SATURATION OF THE WET-OXIDATION ADVANTAGE OF SILICON-GERMANIUM

Statement

Silicon and a silicon-germanium alloy start without oxide and are oxidized side by side in steam. Both follow the linear-parabolic law

x² + A x = B t,

where x is the oxide thickness and t the time. The parabolic constant B is common to both. Germanium speeds up the interface reaction, so that A_SiGe < A_Si. Then, for t > 0:

(a) The alloy carries the thicker oxide.
(b) The difference x_SiGe − x_Si rises steadily from 0 towards (A_Si − A_SiGe)/2.
(c) The ratio x_SiGe/x_Si falls steadily from A_Si/A_SiGe towards 1.
(d) The time saved in reaching a given thickness x is (A_Si − A_SiGe) x/B, which grows in proportion to x.

Premises and symbols

The oxidant crosses three stages in series: entry from the gas, diffusion through the oxide, and reaction at the interface. The flux F is the same through all three at each instant. C* is the oxidant concentration in the oxide in equilibrium with the gas, C_o the concentration at the outer oxide surface, and C_i that at the interface. D is the diffusion coefficient in the oxide, h_m the entry coefficient, and k the reaction coefficient, both coefficients having the dimension of a velocity. N₁ is the number of oxidant molecules built into a unit volume of oxide.

The same oxide grows on both substrates, so D, h_m, C* and N₁ are common. The coefficients k_Si and k_SiGe differ, with k_SiGe > k_Si, and each stays constant in time. The alloy is thick enough not to be used up. C* is proportional to the steam pressure p (Henry's law), while D, h_m, k and N₁ do not depend on p.

Problem 1. Where germanium enters the growth law

Show that the three stages give x² + A x = B t with

A = 2D(1/k + 1/h_m),  B = 2DC*/N₁,

and that germanium changes A but not B, while pressure changes B but not A.

Solution. The three stages carry the flux

F = h_m(C* − C_o) = D(C_o − C_i)/x = k C_i.

Each concentration drop is the flux times a resistance: C* − C_o = F/h_m, C_o − C_i = F x/D, and C_i = F/k. Adding them gives

F = C*/(1/k + 1/h_m + x/D).

The oxide thickens at the rate dx/dt = F/N₁. Multiplying numerator and denominator by 2D turns this into

dx/dt = B/(2x + A),

with A and B as stated. Integration of (2x + A) dx = B dt from x = 0 at t = 0 gives x² + A x = B t.

The coefficient k occurs in A and not in B. A larger k makes A smaller, hence A_SiGe < A_Si. The pressure acts through C*, which occurs in B and not in A. Therefore B is proportional to p, and A is independent of p.

Problem 2. The thicker oxide is on the alloy

Show that

x = √(B t + A²/4) − A/2,

and that at fixed B t > 0 a smaller A gives a larger x.

Solution. Adding A²/4 to both sides of the growth law completes the square:

(x + A/2)² = B t + A²/4.

The positive root gives the stated x. To compare different values of A, differentiate x² + A x = B t with respect to A at fixed B t:

(2x + A) ∂x/∂A + x = 0, so ∂x/∂A = −x/(2x + A) < 0.

Thickness falls as A rises, which proves (a).

The completed square also shows what A means. By Problem 1, A/2 = D/k + D/h_m. This is the thickness of an oxide layer whose diffusion resistance equals that of entry and reaction together. The sum x + A/2 is thus the total resistance expressed as an oxide thickness.

Problem 3. The difference saturates

Show that x_SiGe − x_Si rises steadily and tends to

Δ = (A_Si − A_SiGe)/2 = D(1/k_Si − 1/k_SiGe).

Solution. Write R_Si = √(B t + A_Si²/4) and R_SiGe = √(B t + A_SiGe²/4). Problem 2 gives

x_SiGe − x_Si = Δ − (R_Si − R_SiGe).

The shortfall from Δ is the bracket. Multiplying and dividing it by R_Si + R_SiGe yields

R_Si − R_SiGe = (A_Si² − A_SiGe²)/[4(R_Si + R_SiGe)].

The numerator is positive and constant. The denominator grows steadily and without bound. The shortfall is therefore positive and falls steadily to zero. At t = 0 the roots are A_Si/2 and A_SiGe/2, so the shortfall equals Δ and the difference is zero. This proves (b).

In the expression for Δ through D and k, the entry term 1/h_m has cancelled because it is common to both substrates. C* does not appear either, so Δ is independent of pressure.

The resistance picture gives the reason for the limit. At late times the total equivalent thicknesses x + A/2 of the two samples approach each other. The alloy has less reaction resistance, and its extra oxide makes up what is missing.

Problem 4. The ratio falls to one

Show that r = x_SiGe/x_Si starts at A_Si/A_SiGe, falls steadily, and tends to 1.

Solution. Start: the growth law can be written x/t = B/(x + A). As t → 0, x → 0 and x/t → B/A. With common B, the ratio of the two thicknesses tends to A_Si/A_SiGe.

End: write r = 1 + (x_SiGe − x_Si)/x_Si. By Problem 3 the numerator stays below Δ, while x_Si grows without bound. Hence r → 1.

Between: from dx/dt = B/(2x + A) and B t = x(x + A),

(t/x) dx/dt = (x + A)/(2x + A) = (1 + v)/(1 + 2v), with v = x/A.

This logarithmic growth rate decreases as v increases, because its derivative with respect to v is −1/(1 + 2v)². The alloy has the larger x and the smaller A, so v_SiGe > v_Si. Its logarithmic growth rate is therefore the lower one, and

(t/r) dr/dt = (1 + v_SiGe)/(1 + 2v_SiGe) − (1 + v_Si)/(1 + 2v_Si) < 0.

The ratio falls at every t > 0, which proves (c).

Problem 5. The time advantage does not saturate

Show that the alloy reaches a given thickness x earlier by

τ = (A_Si − A_SiGe) x/B,

and reconcile this growing lead in time with the bounded lead in thickness.

Solution. The growth law gives the time to thickness x as t = (x² + A x)/B. Subtracting the alloy's time from that of silicon cancels x² and leaves τ, which proves (d).

Let the alloy have just reached x_SiGe, while silicon has x_Si. Silicon needs the further time τ = (A_Si − A_SiGe) x_SiGe/B to make up the difference. During that time its growth rate falls from B/(2x_Si + A_Si) to B/(2x_SiGe + A_Si). The thickness difference therefore lies between

(A_Si − A_SiGe) x_SiGe/(2x_SiGe + A_Si) and (A_Si − A_SiGe) x_SiGe/(2x_Si + A_Si).

Since x_SiGe/x_Si → 1 and both thicknesses grow without bound, both bounds tend to (A_Si − A_SiGe)/2. The time lead grows in proportion to thickness. Once x ≫ A, the growth rate B/(2x + A) falls inversely with thickness, and the product of lead and rate settles at Δ.

Problem 6. How long saturation takes

Let ε be the fraction of Δ still missing, with 0 < ε < 1. Show that the difference reaches (1 − ε)Δ at

t_ε = (1 − ε²)[(A_Si + A_SiGe)²/ε² − (A_Si − A_SiGe)²]/(16B).

Solution. The condition is R_Si − R_SiGe = εΔ = ε(A_Si − A_SiGe)/2. Inserting it into the shortfall formula of Problem 3 gives the sum of the roots:

R_Si + R_SiGe = (A_Si + A_SiGe)/(2ε).

Half the sum of these two equations is

R_Si = (A_Si + A_SiGe)/(4ε) + ε(A_Si − A_SiGe)/4.

Now B t = R_Si² − A_Si²/4. With S = A_Si + A_SiGe and d = A_Si − A_SiGe, A_Si equals (S + d)/2, and

16 B t = (S/ε + εd)² − (S + d)² = S²(1/ε² − 1) − d²(1 − ε²).

Taking out the factor 1 − ε² gives the stated time. Since B is proportional to p, t_ε is inversely proportional to p. Pressure shortens the approach to saturation and leaves its final value Δ unchanged.

Problem 7. An alloy with Ge fraction 0.2 beside silicon in high-pressure steam

Both samples are oxidized at 800 °C in steam at 10 atm. The model takes these assumed constants for that temperature: A_Si = 2000 nm, A_SiGe = 1000 nm, and B = 20 nm²/s at 1 atm. Find the starting ratio, the limiting difference, the course between them, the time to reach a fraction 0.9 of the limit, and the time saved on an oxide of 500 nm.

Solution. By Problem 1 the pressure multiplies B by p/(1 atm) and leaves both A values unchanged:

B = 200 nm²/s.

The starting ratio is A_Si/A_SiGe = 2. The limiting difference is

Δ = (A_Si − A_SiGe)/2 = 500 nm.

The formula of Problem 2 gives the course:

t = 600 s: Si 58.3 nm, alloy 108 nm, ratio 1.86, difference 50.0 nm.
t = 6000 s: Si 483 nm, alloy 704 nm, ratio 1.46, difference 221 nm.
t = 60000 s: Si 2610 nm, alloy 3000 nm, ratio 1.15, difference 394 nm.
t = 600000 s: Si 10000 nm, alloy 1.05 × 10⁴ nm, ratio 1.05, difference 466 nm.

The ratio falls down the list while the difference rises, as (b) and (c) require.

For the fraction 0.9, ε = 0.1, and Problem 6 gives t_ε = 2.78 × 10⁵ s. The silicon sample then carries 6525 nm of oxide. At 1 atm the same stage is reached after 2.78 × 10⁶ s, with the same thicknesses, since these depend on time through the product B t.

The alloy's lead in thickness climbs towards the same limit Δ at both pressures, only later at 1 atm than at 10 atm. The curves show x_SiGe − x_Si against time on a logarithmic axis, with A_Si = 2000 nm, A_SiGe = 1000 nm and B = 20 nm²/s at 1 atm held fixed.

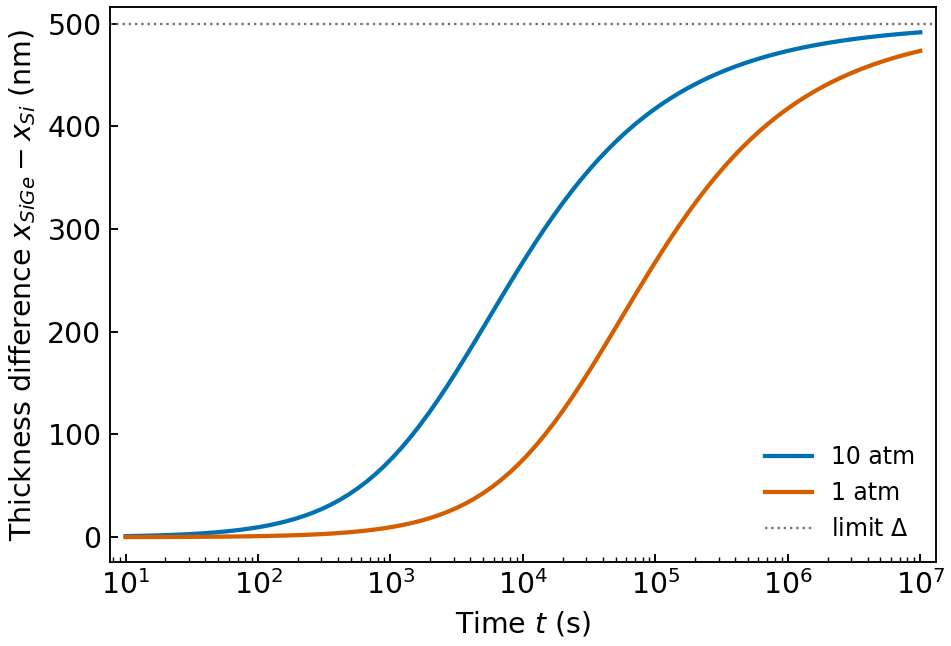

For an oxide of 500 nm, silicon needs 6250 s and the alloy 3750 s. The time saved is

τ = (A_Si − A_SiGe) x/B = 2500 s.

These values belong to the model with its assumed constants. In it, the alloy's thickness advantage at 10 atm is bounded by 500 nm, the same bound as at 1 atm.